# Conductance peak under strong Gaussian surface-potential fluctuations

## Statement

Let $D_\mathrm{it}$ be the density of interface traps per area and energy, $q>0$ the elementary charge, and $G_p$ the parallel conductance per area of the interface. Let the band bending vary over the gate area as a Gaussian with standard deviation $s$, measured in units of $kT/q$. Let $\tau_0$ be the capture time at the mean band bending, and put $u=\ln\omega\tau_0$. Under premises 1 to 5 below,

$$
\frac{G_p}{\omega}=q^2D_\mathrm{it}\,F_s(u),\qquad
F_s(u)=\frac{1}{s\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-(u-w)^2/2s^2}\,\Lambda(w)\,dw,
\qquad
\Lambda(w)=\frac{\ln(1+e^{2w})}{2e^{w}} .
$$

The function $\Lambda$ is the conductance curve of a continuum of traps under a uniform surface potential. The maximum $M_s=\max_u F_s(u)$ has these properties.

**(a) Bounds.** For every $s>0$,

$$
\frac{1}{s}\sqrt{\frac{\pi}{8}}\left(1-\frac{4+\pi^2}{8s^2}\right)\le M_s<\frac{1}{s}\sqrt{\frac{\pi}{8}} .
$$

**(b) Height for strong fluctuations.** As $s\to\infty$,

$$
\left(\frac{G_p}{\omega}\right)_{\max}= \frac{q^2D_\mathrm{it}}{s}\sqrt{\frac{\pi}{8}}\left[1-\frac{4+\pi^2}{8s^2}+O(s^{-4})\right].
$$

**(c) Position.** The maximum is unique, and its position $u_s$ obeys

$$
u_s=1-\frac{1}{s^2}+O(s^{-4}),
$$

so that $\omega\tau_0\to e$ at the peak.

**(d) Area and width.** For every $s>0$, the area under $G_p/\omega$ plotted against $\ln\omega$ is $\tfrac{\pi}{2}q^2D_\mathrm{it}$. The variance of that curve in $\ln\omega$, after division by its area, is $s^2+1+\pi^2/4$.

## Premises and conventions

1. The semiconductor is p-type and in depletion. The traps exchange holes with the valence band and exchange no carriers with the conduction band. The surface hole density is $p=N_Ae^{-q\psi/kT}$, where $N_A$ is the acceptor density and $\psi$ is the band bending, positive in depletion.
2. The trap density $D_\mathrm{it}$ and the hole capture coefficient $c$ are independent of energy and position. The energy integral over the traps is extended to $\pm\infty$. A degeneracy factor is absorbed in the trap energy.
3. The signal is small and varies as $e^{j\omega t}$.
4. The gate area consists of patches, each with its own static band bending. The small-signal amplitude $\delta\psi$ is the same in all patches, so the interface admittance per area is the area average of the local admittances.
5. The static band bending is $\psi=\bar\psi+(kT/q)v$, where $v$ is Gaussian with mean zero and standard deviation $s$.

The conductance $G_p$ is taken after the series capacitance of the oxide has been removed. The depletion capacitance lies parallel to the trap admittance. It adds an imaginary part and leaves $G_p$ unchanged.

## Proof

### Step 1: the curve for a uniform surface potential

Let $f$ be the electron occupancy of a trap at energy $E$. Hole capture lowers $f$ and hole emission, with rate coefficient $e_p$, raises it:

$$
\frac{df}{dt}=-c\,p\,f+e_p(1-f).
$$

In equilibrium the two terms cancel, which gives $e_p=c\,p_0f_0/(1-f_0)$. Write $p=p_0+\delta p\,e^{j\omega t}$ and $f=f_0+\delta f\,e^{j\omega t}$, and keep the first order:

$$
j\omega\,\delta f=-c f_0\,\delta p-(c p_0+e_p)\,\delta f,
\qquad
c p_0+e_p=\frac{c p_0}{1-f_0}.
$$

With the capture time $\tau=1/(c p_0)$ and $\delta p/p_0=-q\,\delta\psi/kT$, the solution is

$$
\delta f=\frac{q\,\delta\psi}{kT}\,\frac{f_0(1-f_0)}{1+j\omega\tau(1-f_0)} .
$$

A rise of the occupancy by $\delta f$ adds the charge $-q\,\delta f$ to the trap. The equal positive charge flows from the surface to the bulk. The trap admittance per area is therefore

$$
Y_\mathrm{it}=j\omega q^2D_\mathrm{it}\int_{-\infty}^{\infty}\frac{f_0(1-f_0)}{1+j\omega\tau(1-f_0)}\,\frac{dE}{kT}.
$$

For the Fermi function, $g=1-f_0$ rises from 0 to 1 with energy, and $dg=f_0(1-f_0)\,dE/kT$. Hence

$$
Y_\mathrm{it}=j\omega q^2D_\mathrm{it}\int_0^1\frac{dg}{1+j\omega\tau g}
=\frac{q^2D_\mathrm{it}}{\tau}\ln(1+j\omega\tau).
$$

The real part of $\ln(1+j\omega\tau)$ is $\tfrac12\ln(1+\omega^2\tau^2)$. Division by $\omega$ gives

$$
\frac{G_p}{\omega}=q^2D_\mathrm{it}\frac{\ln(1+\omega^2\tau^2)}{2\omega\tau}
=q^2D_\mathrm{it}\,\Lambda(\ln\omega\tau).
$$

In the limit $\omega\to0$, $Y_\mathrm{it}/(j\omega)$ tends to $q^2D_\mathrm{it}$. This is the static trap capacitance $C_\mathrm{it}$ used in the illustration.

### Step 2: the average over patches is a convolution

By premises 1 and 5, a patch with deviation $v$ has a hole density proportional to $e^{-v}$. Its capture time is $\tau=\tau_0e^{v}$, so $\ln\omega\tau=u+v$. Premise 4 gives

$$
\frac{G_p}{\omega}=q^2D_\mathrm{it}\int_{-\infty}^{\infty}\frac{e^{-v^2/2s^2}}{s\sqrt{2\pi}}\,\Lambda(u+v)\,dv .
$$

The substitution $w=u+v$ turns the integral into $F_s(u)$. Because the Gaussian is even, this is the convolution of $\Lambda$ with the Gaussian.

### Step 3: area and moments of the uniform curve

Consider, for $-1<t<1$,

$$
m(t)=\int_{-\infty}^{\infty}e^{tw}\Lambda(w)\,dw
=\frac12\int_0^\infty y^{t-2}\ln(1+y^2)\,dy,
\qquad y=e^w .
$$

Integrate by parts, with $y^{t-1}/(t-1)$ as the antiderivative of $y^{t-2}$. The boundary term behaves as $y^{t+1}$ near zero and as $y^{t-1}\ln y$ at infinity, so it vanishes at both ends. What remains is

$$
m(t)=\frac{1}{1-t}\int_0^\infty\frac{y^t}{1+y^2}\,dy .
$$

The substitution $z=y^2$ and Euler's reflection formula give

$$
\int_0^\infty\frac{y^t}{1+y^2}\,dy=\frac12\int_0^\infty\frac{z^{(t-1)/2}}{1+z}\,dz
=\frac{\pi}{2\sin[\pi(t+1)/2]}=\frac{\pi}{2\cos(\pi t/2)} .
$$

Therefore

$$
m(t)=\frac{\pi}{2}\,\frac{1}{(1-t)\cos(\pi t/2)} .
$$

At $t=0$ this is the area $\int\Lambda\,dw=\pi/2$. Since $\Lambda$ is positive, $h=2\Lambda/\pi$ is a probability density. Let angle brackets denote the average over $w$ with this density. The logarithm of its moment generating function is

$$
\ln\frac{m(t)}{m(0)}=-\ln(1-t)-\ln\cos\frac{\pi t}{2}
=t+\frac{t^2}{2}\left(1+\frac{\pi^2}{4}\right)+\frac{t^3}{3}+O(t^4).
$$

The coefficient of $t^n/n!$ is the $n$th cumulant. The first three cumulants are the mean, the variance and the third central moment:

$$
\langle w\rangle=1,\qquad
V=\langle(w-1)^2\rangle=1+\frac{\pi^2}{4},\qquad
\langle(w-1)^3\rangle=2 .
$$

All moments are finite, because $m(t)$ exists on an open interval around $t=0$.

### Step 4: the bounds

In terms of the average, and with $\frac{\pi}{2}\frac{1}{\sqrt{2\pi}}=\sqrt{\pi/8}$,

$$
F_s(u)=\frac1s\sqrt{\frac{\pi}{8}}\;\left\langle e^{-(u-w)^2/2s^2}\right\rangle .
$$

The exponential is less than 1 except at the single point $w=u$. Its average is therefore less than 1 for every $u$. The function $F_s$ is continuous and positive and tends to zero as $u\to\pm\infty$, so its maximum is attained. This proves the upper bound in (a).

For the lower bound, use $M_s\ge F_s(1)$ and $e^{-x}\ge1-x$:

$$
M_s\ge\frac1s\sqrt{\frac{\pi}{8}}\left(1-\frac{\langle(1-w)^2\rangle}{2s^2}\right)
=\frac1s\sqrt{\frac{\pi}{8}}\left(1-\frac{4+\pi^2}{8s^2}\right).
$$

Multiplied by $s$, both bounds tend to $\sqrt{\pi/8}$ as $s\to\infty$. This proves the leading term of (b).

### Step 5: one maximum, and its limiting position

Write $L=\ln(1+e^{2w})$. Then $\ln\Lambda=\ln L-w-\ln2$, and two differentiations give

$$
\frac{d^2\ln\Lambda}{dw^2}=\frac{4e^{2w}\,(L-e^{2w})}{(1+e^{2w})^2L^2}<0,
$$

because $\ln(1+x)<x$ for $x>0$. So $\Lambda$ is log-concave. The Gaussian is log-concave too, and by Prékopa's theorem the convolution of two integrable log-concave functions is log-concave. Hence $F_s$ is log-concave, and the points at which it reaches its maximum form an interval.

The convolution of an integrable function with a Gaussian is analytic. If the interval had positive length, $F_s$ would be constant on it, and then constant on the whole line. That contradicts its decay to zero. The maximum is therefore unique.

Differentiation of the average gives

$$
F_s'(u)=-\frac{1}{s^3}\sqrt{\frac{\pi}{8}}\;\left\langle(u-w)\,e^{-(u-w)^2/2s^2}\right\rangle .
$$

For fixed $u$, dominated convergence with the integrable bound $|u-w|\,h(w)$ shows that the average tends to $u-1$ as $s\to\infty$. Take any $\varepsilon>0$. For sufficiently large $s$, $F_s'$ is positive at $1-\varepsilon$ and negative at $1+\varepsilon$. Log-concavity then places the maximum between these points. Thus $u_s\to1$.

### Step 6: the next terms

For $x\ge0$, $e^{-x}=1-x+\rho$ with $0\le\rho\le x^2/2$. Insert this with $x=(u_s-w)^2/2s^2$ in the condition $F_s'(u_s)=0$:

$$
0=(u_s-1)-\frac{\langle(u_s-w)^3\rangle}{2s^2}+O(s^{-4}).
$$

The remainder is bounded by $\langle|u_s-w|^5\rangle/8s^4$, and the fifth moment stays bounded because $u_s\to1$. The equation shows first that $u_s-1=O(s^{-2})$. It follows that $\langle(u_s-w)^3\rangle=-2+O(s^{-2})$, and substitution gives $u_s=1-1/s^2+O(s^{-4})$. This proves (c).

For the height, the same expansion gives

$$
M_s\le\frac1s\sqrt{\frac{\pi}{8}}\left(1-\frac{\langle(u_s-w)^2\rangle}{2s^2}+\frac{\langle(u_s-w)^4\rangle}{8s^4}\right).
$$

Here $\langle(u_s-w)^2\rangle=V+(u_s-1)^2\ge V$, and the fourth moment stays bounded. The upper estimate therefore agrees with the lower bound of step 4 up to a relative difference of order $s^{-4}$. This proves (b).

### Step 7: area and width of the broadened curve

Integrate $F_s(u)$ over $u$ and exchange the order of integration, which is allowed because the integrand is positive. The Gaussian integrates to 1, and $\int F_s\,du=\int\Lambda\,dw=\pi/2$. At fixed $\tau_0$, $du=d\ln\omega$, which proves the first part of (d).

The normalised curve $2F_s/\pi$ is the probability density of the sum of two independent variables. One has density $h$, and the other is Gaussian with variance $s^2$. Their variances add to $s^2+V$. This proves the second part of (d). $\blacksquare$

## Consequence for the extraction of the trap density

Let $P$ be the peak value of $G_p/\omega$, and let $s$ be known. The leading term of (b) gives the estimate

$$
D_1=\frac{sP}{q^2}\sqrt{\frac{8}{\pi}} .
$$

By the upper bound in (a), $D_1$ is smaller than $D_\mathrm{it}$. Division by the bracket with its second term gives

$$
D_2=\frac{D_1}{1-(4+\pi^2)/8s^2},
$$

provided that the denominator is positive. By the lower bound in (a), $D_2$ is not smaller than $D_\mathrm{it}$. The two estimates enclose the trap density.

An evaluation that assumes a uniform surface potential uses the maximum $M_0$ of $\Lambda$ instead. Setting the derivative of $\ln(1+y^2)/2y$ to zero gives

$$
\ln(1+y_0^2)=\frac{2y_0^2}{1+y_0^2},\qquad
M_0=\frac{y_0}{1+y_0^2},
$$

where $y_0>0$ is the value of $\omega\tau$ at the peak. The root is $y_0=$ 1.98, and $M_0=$ 0.402. This evaluation returns $D_\mathrm{it}M_s/M_0$. Since $F_s$ is a weighted average of values of $\Lambda$, that result lies below $D_\mathrm{it}$ for every $s>0$.

## Numerical illustration: Si/SiO₂ with fixed charge

Take a model Si/SiO₂ capacitor at 300 K with a mean fixed-charge density $N_f=$ 10¹² cm⁻². The fixed charge is positive and lies at the interface. Its local density is Gaussian from patch to patch, with an assumed relative standard deviation $r=$ 0.15. The patches are wide compared with the oxide thickness and the depletion width, so each obeys one-dimensional electrostatics.

The further assumed parameters are:

- oxide thickness $t_\mathrm{ox}=$ 20 nm and relative oxide permittivity $\kappa_\mathrm{ox}=$ 4;
- acceptor density $N_A=$ 10¹⁶ cm⁻³ and mean band bending $\bar\psi=$ 0.3 V;
- trap density $D_\mathrm{it}=$ 10¹¹ eV⁻¹ cm⁻².

The static relative permittivity of silicon is $\kappa_s=$ 11.7 (compiled value at 300 K, Ioffe Institute).

**From fixed charge to band bending.** At constant gate voltage the charges on the gate, in the oxide, in the traps and in the silicon add to zero in every patch. A local change $\delta Q_f$ of the fixed charge changes the band bending by $\delta\psi$. The gate charge, the trap charge and the depletion charge then change by $-C_\mathrm{ox}\delta\psi$, $-C_\mathrm{it}\delta\psi$ and $-C_D\delta\psi$. Neutrality gives

$$
\delta\psi=\frac{\delta Q_f}{C_\mathrm{ox}+C_D+C_\mathrm{it}},\qquad
C_\mathrm{ox}=\frac{\kappa_\mathrm{ox}\varepsilon_0}{t_\mathrm{ox}},\qquad
C_\mathrm{it}=q^2D_\mathrm{it}.
$$

In the depletion approximation the silicon charge is $-\sqrt{2\kappa_s\varepsilon_0qN_A\psi}$. The negative of its derivative at the mean band bending is

$$
C_D=\sqrt{\frac{\kappa_s\varepsilon_0qN_A}{2\bar\psi}} .
$$

The model uses this value of $C_D$ in every patch. The relation between $\delta Q_f$ and $\delta\psi$ is then linear, and the band bending is Gaussian, as premise 5 requires. With a standard deviation $qrN_f$ of the fixed charge,

$$
s=\frac{q}{kT}\,\frac{q\,r\,N_f}{C_\mathrm{ox}+C_D+C_\mathrm{it}} .
$$

**Values.** The capacitances per area are $C_\mathrm{ox}=$ 177 nF/cm², $C_D=$ 52.6 nF/cm² and $C_\mathrm{it}=$ 16.0 nF/cm². The standard deviation of the band bending is 97.8 mV, which gives $s=$ 3.78.

| Peak of $G_p/\omega$ in the model | nF/cm² |
|---|---|
| Leading term, $q^2D_\mathrm{it}\sqrt{\pi/8}/s$ | 2.65 |
| Numerical maximum of the convolution | 2.40 |
| Lower bound from (a) | 2.33 |
| Uniform surface potential, $q^2D_\mathrm{it}M_0$ | 6.45 |

The numerical maximum lies between the two bounds, at $\omega\tau_0=$ 2.59. It is 90.3 % of the leading term.

How closely do the two bounds in (a) confine the peak height as the fluctuations grow? Both bounds on $M_s$ are plotted against $s$, with lines marking the uniform-potential maximum $M_0$ and the model's values $s=$ 3.78 and $M_s=$ 0.150. The bounds draw together as $s$ increases, and the two lines for the model cross between them, well below $M_0$.

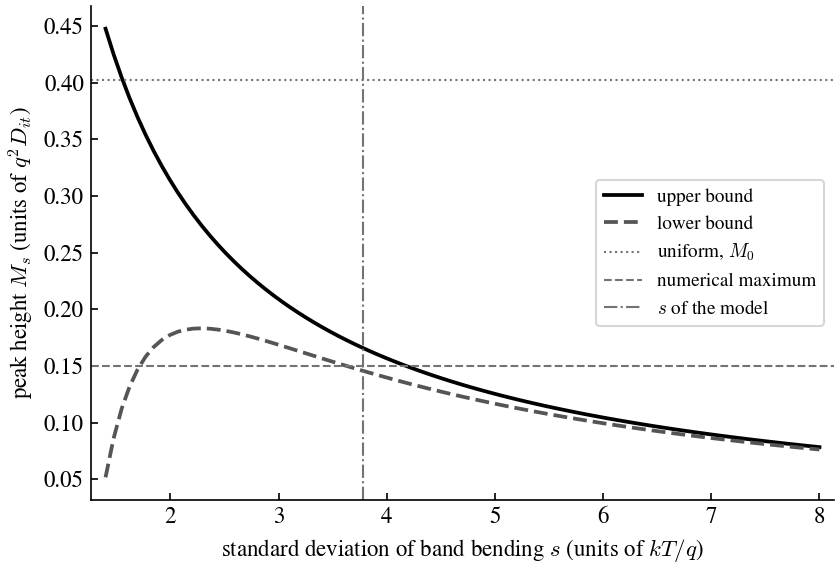

If the numerical maximum is treated as a reading, the estimates are $D_1=$ 9.03 × 10¹⁰ eV⁻¹ cm⁻² and $D_2=$ 1.03 × 10¹¹ eV⁻¹ cm⁻². They enclose the assumed trap density. The evaluation for a uniform surface potential returns 3.72 × 10¹⁰ eV⁻¹ cm⁻², which is 37.2 % of the assumed density.